\section*{Appendix: Weak perturbation and the link between cavity detuning and loading}

\subsection*{Model}

A perfectly conducting circular cylinder of radius $R$ holds a cold, unmagnetised plasma with immobile ions and uniform electron collision frequency $\nu$. The electron density $n_0g(r)$, with peak value $n_0$, is taken as frozen at each stage of ignition. For fields varying as $e^{-i\omega t}$ the relative permittivity is $1-\omega_{p0}^2g/[\omega(\omega+i\nu)]$, where $\omega_{p0}^2=n_0e^2/(\varepsilon_0m_e)$. An axial field $E(r)$ is divergence-free and obeys
\begin{equation}
-c^2\nabla^2E+s\,gE=\omega^2E,\qquad s=\frac{\omega_{p0}^2\,\omega}{\omega+i\nu},\qquad E(R)=0.
\label{eq:wave}
\end{equation}
The empty cavity has modes $\psi_m=J_0(j_mr/R)/J_1(j_m)$ at $\omega_m=cj_m/R$, where $j_0<j_1<\dots$ are the positive zeros of $J_0$. We follow $\psi_0$, the TM$_{010}$ mode, and define $\Delta\omega=\mathrm{Re}\,\omega-\omega_0$, $1/Q_p=-\mathrm{Im}(2\omega)/\mathrm{Re}\,\omega$ and $y=\nu/\omega_0$. The assumption examined is that first order suffices in
\begin{equation}
\eta=\frac{\omega_{p0}^2}{\omega_0^2\sqrt{1+y^2}}\ll1.
\end{equation}

\subsection*{Where the assumption enters}

Write $E=\psi_0+\sum_{m\ge1}a_m\psi_m$ and
\begin{equation}
g_m=\frac{2}{R^2}\int_0^R g\,\psi_0\psi_m\,r\,dr,
\label{eq:overlap}
\end{equation}
so that $F=g_0$ is the field-energy-weighted filling factor. Projecting Eq.~\eqref{eq:wave} on $\psi_m$ gives $a_m=-sg_m/(\omega_m^2-\omega_0^2)$ to leading order. Projecting on $\psi_0$ then gives
\begin{equation}
\frac{\omega^2}{\omega_0^2}=1+\frac{Fs}{\omega_0^2}-\Lambda\left(\frac{Fs}{\omega_0^2}\right)^2+O(\eta^3),\qquad
\Lambda=\frac{1}{F^2}\sum_{m\ge1}\frac{g_m^2}{j_m^2/j_0^2-1}.
\label{eq:eigen}
\end{equation}
The assumption is used twice. It freezes the field shape, which removes $\Lambda$. It also allows $s$ to be evaluated at $\omega_0$ and $\omega^2$ to be linearised in $z=\omega/\omega_0-1$. Then $z=z_1=\delta(1-iy)$, with
\begin{equation}
\frac{\Delta\omega}{\omega_0}=\delta\equiv\frac{F\omega_{p0}^2}{2(\omega_0^2+\nu^2)},\qquad
\frac{1}{Q_p}=\frac{2\nu}{\omega_0}\,\frac{\Delta\omega}{\omega_0}.
\label{eq:link}
\end{equation}
At this order the link between loss and upward shift is independent of the density and its profile.

\subsection*{First correction}

With $u=1/(1+iy)$ we have $s=\omega_{p0}^2u\,[1+(1-u)z+O(z^2)]$, and Eq.~\eqref{eq:eigen} becomes
\begin{equation}
2z+z^2=2z_1[1+(1-u)z]-4\Lambda z_1^2+O(\eta^3).
\end{equation}
One iteration yields $z=z_1-(\kappa+u)z_1^2$, where $\kappa=2\Lambda-\tfrac12$. Its real and imaginary parts are
\begin{align}
\mathrm{Re}\,z&=\delta(1-A\delta), & A&=\kappa(1-y^2)+\frac{1-3y^2}{1+y^2},\\
-\mathrm{Im}\,z&=y\delta(1-B\delta), & B&=2\kappa+\frac{3-y^2}{1+y^2}.
\end{align}
Since $1/Q_p=-\mathrm{Im}(2z)/(1+\mathrm{Re}\,z)$, the loss to second order is $2y\delta[1-(1+B)\delta]$. Dividing by the shift gives
\begin{equation}
\frac{1}{Q_p}=\frac{2\nu}{\omega_0}\,\frac{\Delta\omega}{\omega_0}\left[1-C\delta+O(\eta^2)\right],\qquad
C=1+B-A=3+\kappa(1+y^2).
\label{eq:corrected}
\end{equation}
The link now depends on the density through $\delta$ and on the profile through $\Lambda$ as well.

\subsection*{Size during oxygen ignition}

A cavity resonant at $915$~MHz has $R=12.5$~cm. We model the igniting oxygen plasma as a uniform column of assumed radius $3$~cm, with assumed values $\nu=3.0 \times 10^{9}\,\mathrm{s^{-1}}$ and $n_0=1.0 \times 10^{9}\,\mathrm{cm^{-3}}$; the results belong to this model. Then $y=0.522$ and $\eta=0.0854$, and Eqs.~\eqref{eq:overlap} and \eqref{eq:eigen} give $F=0.195$ and $\Lambda=0.508$. Hence $\delta=0.00740$ and $C=3.66$, of which field deformation contributes $2\Lambda(1+y^2)=1.29$.

The steep rise of $C$ towards narrow columns comes entirely from field deformation, as the figure shows by plotting $C$ and its two parts against the column radius at fixed $R=12.5$~cm and $y=0.522$. As the column widens to fill the cavity, $\Lambda$ vanishes and $C$ falls to the value for a frozen field shape, $3-\tfrac12(1+y^2)=2.36$, which is independent of the profile.

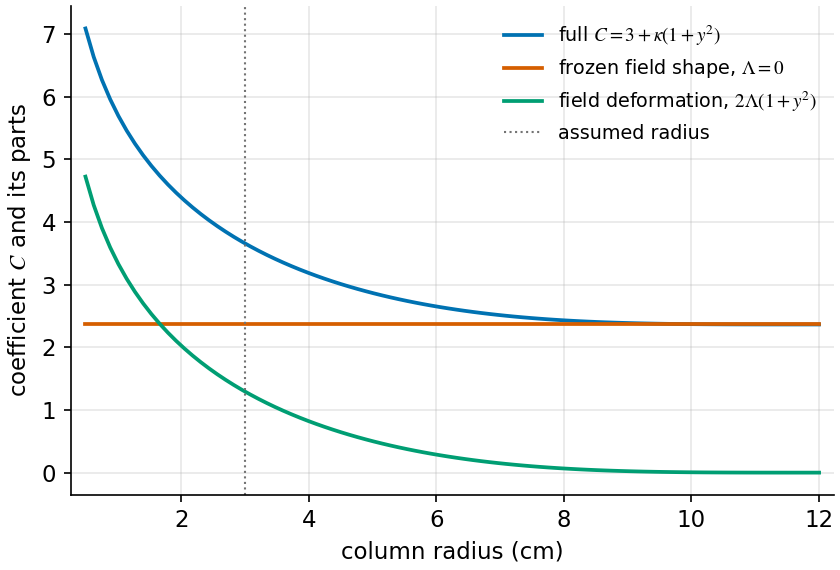

The second-order terms lower the shift from $6.77$ to $6.74$~MHz and raise $Q_p$ from $130$ to $134$. By Eq.~\eqref{eq:corrected}, a collision frequency inferred from shift and loss through Eq.~\eqref{eq:link} is too low by the fraction $C\delta$, here $2.7\,\%$. This correction is proportional to $n_0$ and reaches $1\,\%$ when the density has risen to $3.7 \times 10^{8}\,\mathrm{cm^{-3}}$, at a detuning of $2.5$~MHz.